# How the prewetting line responds near the wetting temperature

**Lecturer:** Take a model of hydrogen vapour at a flat, inert rubidium wall, with a first-order wetting transition at an assumed temperature $T_w$ = 19 K. The chemical potential per molecule is $\mu$, its value at liquid–vapour coexistence is $\mu_0(T)$, and the undersaturation is $\delta\mu=\mu_0-\mu\ge 0$. Above $T_w$ a thin and a thick adsorbed film coexist on the prewetting line $\delta\mu_{pw}(T)$. In which direction, and how far, does $\delta\mu_{pw}$ move if we change the temperature, the wall, the thin film or the range of the forces?

**Student:** I can't predict anything without a free energy. What are the premises?

**Lecturer:** There are three. First, the thin state has no adsorption, so its excess grand potential per area, $\gamma_{wv}$, does not depend on $\delta\mu$. It stays locally stable above $T_w$.

Second, the thick film is a uniform liquid slab of thickness $l$, with excess grand potential per area $\gamma_{wl}+\gamma_{lv}+W(l)+n\,\delta\mu\,l$. Here $\gamma_{wl}$ and $\gamma_{lv}$ are the wall–liquid and liquid–vapour tensions, and $n=n_l-n_v$ is the difference of the bulk number densities. The last term is the cost of holding liquid where vapour is the stable phase. The interaction $W$ of the two interfaces is positive and convex, and it decays to zero at large $l$.

Third, the spreading coefficient $S=\gamma_{wv}-\gamma_{wl}-\gamma_{lv}$ equals $\sigma t$, with $t=T-T_w$ and $\sigma>0$. We take $n$, $\sigma$ and $W$ to be independent of $T$ and $\delta\mu$. With $\Delta$ meaning thick minus thin,

$$\Delta\omega=-S+W(l)+n\,\delta\mu\,l. \tag{1}$$

The thick film minimises (1), and on the prewetting line the minimum is zero:

$$-W'(l)=n\,\delta\mu_{pw},\qquad S=W(l)+n\,\delta\mu_{pw}\,l. \tag{2}$$

So the gain $S$ pays for two costs, the interaction and the undersaturation.

## The response rule and the tangent

**Student:** If I change a parameter, $l$ changes too. Don't I have to solve (2) again before I know even the sign?

**Lecturer:** No. Since $\Delta\omega$ is stationary in $l$, the shift of $l$ drops out at first order. For any parameter $\lambda$, keeping $\Delta\omega=0$ requires

$$\frac{d\,\delta\mu_{pw}}{d\lambda}=-\frac{1}{nl}\left(\frac{\partial\Delta\omega}{\partial\lambda}\right)_{l,\,\delta\mu}. \tag{3}$$

A change that favours the thick film moves the line away from bulk coexistence. For $\lambda=T$ the slope is $\sigma/(nl)$.

**Student:** That would vanish for a very thick film. But a Clausius–Clapeyron slope is an entropy difference over an adsorption difference, and both grow with $l$. I expect a nonzero limit.

**Lecturer:** Check which entropy enters. The Gibbs adsorption equation is $d\omega=-s\,dT-\Gamma\,d\mu$, with excess entropy $s$ and adsorption $\Gamma$ per area. Inserting $d\mu=\mu_0'\,dT-d\,\delta\mu$ gives $d\omega=-s_s\,dT+\Gamma\,d\,\delta\mu$, where $s_s=s+\Gamma\mu_0'$. Equating $d\omega$ for the two films yields the surface Clausius–Clapeyron equation,

$$\frac{d\,\delta\mu_{pw}}{dT}=\frac{\Delta s_s}{\Delta\Gamma}=\frac{\sigma}{nl}. \tag{4}$$

The Gibbs–Duhem relations of the bulk phases, with entropies per volume $\eta_l$ and $\eta_v$, give $\mu_0'=-(\eta_l-\eta_v)/n$. With $\Gamma=nl$, the term $\Gamma\mu_0'=-(\eta_l-\eta_v)l$ subtracts the slab entropy you had in mind. What remains is $\Delta s_s=-(\partial\Delta\omega/\partial T)_{\delta\mu}=\sigma$.

As $t\to0$, both positive costs in (2) must vanish, so $l$ diverges and the slope (4) goes to zero. Your nonzero limit belongs to the curve $\mu_0-\delta\mu_{pw}$ in the $(T,\mu)$ plane. Its slope tends to $\mu_0'$, so it meets the coexistence curve tangentially.

**Student:** A vanishing slope doesn't give me an exponent.

**Lecturer:** For that we need the tail of $W$. Take $W=A/l^p$ with $A>0$ and $p>0$. The first condition in (2) gives $l=[pA/(n\,\delta\mu_{pw})]^{1/(p+1)}$. Integrating (4) from $T_w$, where $\delta\mu_{pw}=0$, gives

$$\frac{p+1}{p}\,n\,\delta\mu_{pw}\,l=\sigma t.$$

The undersaturation therefore takes the share $p/(p+1)$ of $S$, and the interaction takes $1/(p+1)$. Solving for the two unknowns,

$$l=\left[\frac{(p+1)A}{\sigma t}\right]^{1/p},\qquad \delta\mu_{pw}=\frac{pA}{n}\left[\frac{\sigma t}{(p+1)A}\right]^{(p+1)/p}. \tag{5}$$

For $p=2$ this reads

$$l=\sqrt{\frac{3A}{S}},\qquad \delta\mu_{pw}=\frac{2A}{n}\left(\frac{S}{3A}\right)^{3/2}\propto\frac{(T-T_w)^{3/2}}{\sqrt A}. \tag{6}$$

**Student:** What state do we start from?

**Lecturer:** Take $p=2$ and the assumed values $n$ = 20 nm⁻³, $\sigma$ = 2.0 × 10⁻⁴ J m⁻² K⁻¹ and $A$ = 2.0 × 10⁻²² J. All the numbers that follow are the model's. At $t_0$ = 0.2 K, equation (6) gives a thickness $l_0$ = 3.87 nm and $\delta\mu_{pw}/k_B$ = 0.0249 K. For an ideal vapour $\delta\mu=k_BT\ln(P_0/P)$, so the transition lies 0.130 % below the saturation pressure $P_0$. Each change starts from this reference state.

## Change 1: twice the distance from the wetting temperature

**Student:** Twice $t$ means twice the gain, so I predict twice the undersaturation.

**Lecturer:** No. The interaction takes one third of $S$, so $A/l^2$ doubles and the film thins by $\sqrt2$. The other two thirds, $n\,\delta\mu_{pw}\,l$, must double as well, now with the smaller $l$. The undersaturation therefore rises by $2\sqrt2$.

**Student:** Equation (6) gives $l$ = 2.74 nm and $\delta\mu_{pw}/k_B$ = 0.0705 K, a factor of 2.83. Doubling $\sigma$ at fixed $t$ would do the same, because (6) contains the product $\sigma t$.

## Change 2: twice the amplitude of the tail

**Lecturer:** Now double $A$, keeping $T_w$ and $\sigma$ fixed.

**Student:** A larger $A$ pushes the two interfaces apart and thickens the film. That favours the thick film, so it should survive to a larger undersaturation.

**Lecturer:** It thickens the film, but it also raises its free energy: $\partial\Delta\omega/\partial A=1/l^2$ is positive. By (3), $\delta\mu_{pw}$ falls. For the size, use the shares again. With $S$ unchanged, $A/l^2$ is unchanged, so $l$ grows by $\sqrt2$. The product $\delta\mu_{pw}\,l$ is also unchanged, so the undersaturation falls by $\sqrt2$.

The calculation gives $l$ = 5.48 nm and $\delta\mu_{pw}/k_B$ = 0.0176 K, a factor of 0.707.

## Change 3: a more attractive wall

**Student:** I still object. Attracting the molecules more strongly cannot make it harder to condense a film.

**Lecturer:** Added attraction changes $S$ as well as $A$, and we held $S$ fixed. Add a potential $-\epsilon/z^3$ per molecule at distances $z>z_c$ from the wall, with $\epsilon>0$, and keep the densities as they are. The thick and thin states differ by the density $n$ over $z<l$. For $l>z_c$ the addition to (1) is

$$-n\int_{z_c}^{l}\frac{\epsilon}{z^3}\,dz=-\frac{a}{z_c^2}+\frac{a}{l^2},\qquad a=\frac{n\epsilon}{2}.$$

So a $z^{-3}$ potential produces a tail with $p=2$, and the changes are $A\to A+a$ and $S\to S+a/z_c^2$. The sum is negative, so $\delta\mu_{pw}$ rises, as you expected. Using (3) and $n\,\delta\mu_{pw}\,l=\frac{2A}{l^2}$, the relative rise to first order in $a$ is

$$\frac{a}{2A}\left(\frac{l_0^2}{z_c^2}-1\right). \tag{7}$$

**Student:** The $-1$ is the effect of the larger amplitude, and the other term is the gain in $S$. Which sizes do they have?

**Lecturer:** With an assumed $z_c$ = 0.4 nm, the gain outweighs the loss by a factor of 93.8. For $a/A$ = 0.01, equation (7) predicts a rise of 46.4 %.

Now calculate. The wetting temperature, where the new $S$ vanishes, drops by $a/(\sigma z_c^2)$ = 0.0625 K. At the unchanged temperature, (6) with the new $S$ and $A$ gives $l$ = 3.40 nm and $\delta\mu_{pw}/k_B$ = 0.0373 K, a rise of 49.6 %. The line keeps its exponent $3/2$, measured from the new wetting temperature.

## Change 4: a thin film that holds molecules

**Student:** You gave the thin state no adsorption. If it has some, $\Delta\Gamma$ is different. Doesn't that spoil the exponent?

**Lecturer:** Give it a constant adsorption $nb$, with an assumed equivalent thickness $b$ = 0.3 nm, and keep $S$ as it is. The thin state now pays $n\,\delta\mu\,b$ for undersaturation, so (1) gains the term $-n\,\delta\mu\,b$. That favours the thick film. By (3), $\delta\mu_{pw}$ rises by the fraction $b/l_0$ to first order, which is 7.75 %.

For the calculation, the minimum condition is still $n\,\delta\mu_{pw}=\frac{2A}{l^3}$, and equality of the grand potentials becomes

$$S=\frac{3A}{l^2}\left(1-\frac{2b}{3l}\right). \tag{8}$$

The root with $l>b$ is $l$ = 3.77 nm, and the rise is 8.52 %.

**Student:** And as $t\to0$, that root diverges and the bracket in (8) tends to one. So both the exponent and the prefactor of (6) survive in the limit, with a relative correction $b/l$ that vanishes as $t^{1/2}$.

## Change 5: forces of shorter range

**Lecturer:** Return to $b=0$ and replace the tail, first by $p=3$ and then by $W=Be^{-l/\xi}$, with an assumed decay length $\xi$ = 0.6 nm.

**Student:** Those amplitudes have different units. What are we holding fixed?

**Lecturer:** We choose each amplitude so that the coexisting film at $t_0$ has the same thickness $l_0$, with the same $S$. To predict the response, combine (4) with (2) into a local exponent:

$$\nu\equiv\frac{d\ln\delta\mu_{pw}}{d\ln t}=\frac{S}{n\,\delta\mu_{pw}\,l}=1+\frac{W}{l\,|W'|}. \tag{9}$$

This is $1+1/p$ for a power law and $1+\xi/l$ for the exponential. A steeper tail takes a smaller share of $S$ and leaves more for the undersaturation. Since $\xi<l_0/3$ here, $\delta\mu_{pw}=S/(nl_0\nu)$ rises from $p=2$ to $p=3$ to the exponential, while $\nu$ falls towards one. Reducing $t$ to a tenth of $t_0$ should multiply $\delta\mu_{pw}$ by about $(t/t_0)^{\nu}$.

**Student:** For the exponential, $\nu$ tends to one as the film thickens. That sounds like a straight line meeting coexistence at a finite angle.

**Lecturer:** Solve (2) for it. The first condition gives $l=\xi\ln(\delta\mu_*/\delta\mu_{pw})$, with $\delta\mu_*=B/(n\xi)$, and $W=n\xi\,\delta\mu_{pw}$. For $0<S<B$ the second then reads

$$\delta\mu_{pw}\left[1+\ln\frac{\delta\mu_*}{\delta\mu_{pw}}\right]=\frac{\sigma t}{n\xi}. \tag{10}$$

As $t\to0$ the logarithm dominates the bracket, so $\delta\mu_{pw}\ln(\delta\mu_*/\delta\mu_{pw})\propto T-T_w$. The ratio $\delta\mu_{pw}/t$ still tends to zero, and the approach is still tangential.

Matching the thickness requires the amplitude $Sl_0^3/4$ for $p=3$, and $B=S\xi e^{l_0/\xi}/(l_0+\xi)$ = 0.00341 J m⁻² for the exponential. Equations (4), (5), (9) and (10) then give the following values, where the last three rows are factors for reducing $t$ from $t_0$ to a tenth of it.

| Quantity | $p=2$ | $p=3$ | Exponential |
|---|---|---|---|
| $\delta\mu_{pw}/k_B$ at $t_0$, in K | 0.0249 | 0.0281 | 0.0324 |
| $\nu$ at $t_0$ | 3/2 | 4/3 | 1.15 |
| Predicted factor $(t/t_0)^{\nu}$ | 0.0316 | 0.0464 | 0.0700 |
| Calculated factor of $\delta\mu_{pw}$ | 0.0316 | 0.0464 | 0.0741 |
| Calculated factor of the slope | 0.316 | 0.464 | 0.713 |

**Student:** Prediction and calculation coincide for the power laws, where $\nu$ is constant. For the exponential the calculated factor is larger than predicted, because $1+\xi/l$ falls as the film thickens. And its slope has dropped the least of the three.

**Lecturer:** That follows from (4), since the slope is inversely proportional to the thickness of the coexisting film. It vanishes as $t^{1/2}$ for $p=2$, as $t^{1/3}$ for $p=3$, and as $1/\ln(\delta\mu_*/\delta\mu_{pw})$ for the exponential tail.

Solving (2) for the three tails gave us (5) and (10), plotted here on logarithmic axes with $\xi$ = 0.6 nm and the amplitudes fixed so that each film has the thickness $l_0$ = 3.87 nm at $t_0$ = 0.2 K. The power laws are straight lines with $\nu=3/2$ and $\nu=4/3$, while the exponential tail gives a slightly bent curve whose $\nu$ falls from 1.15 at $t_0$ towards one as $t$ decreases. The three lie close together at $t_0$ and spread apart towards $T_w$, where the force of longest range keeps the transition closest to bulk coexistence.

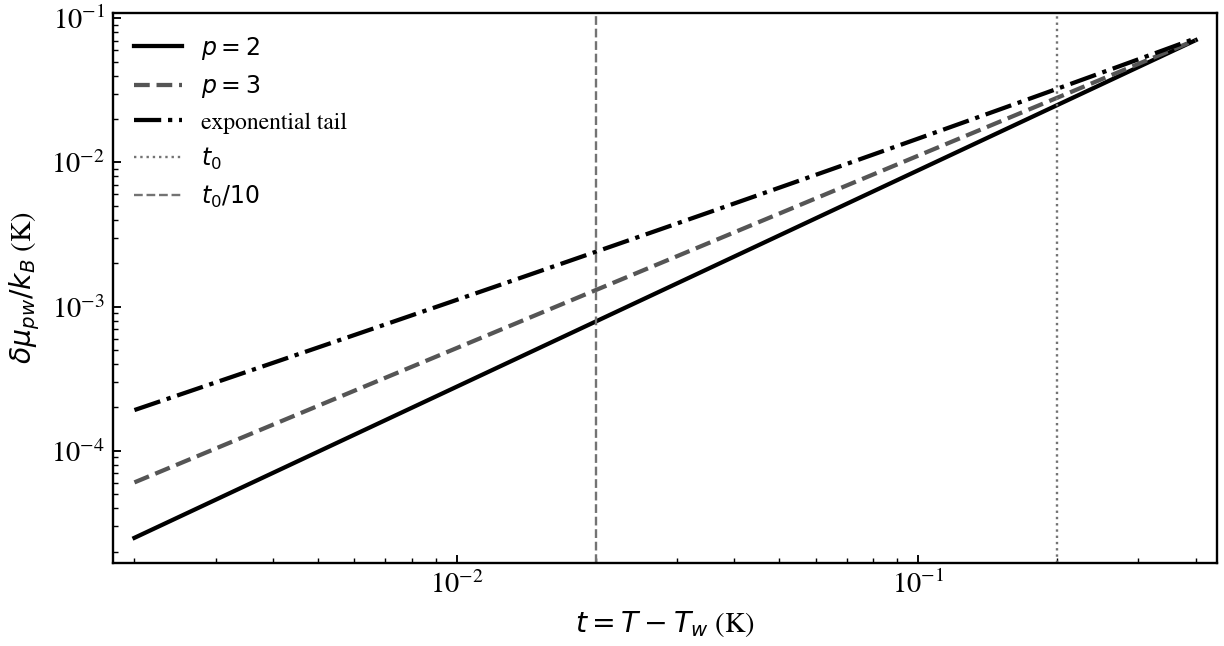

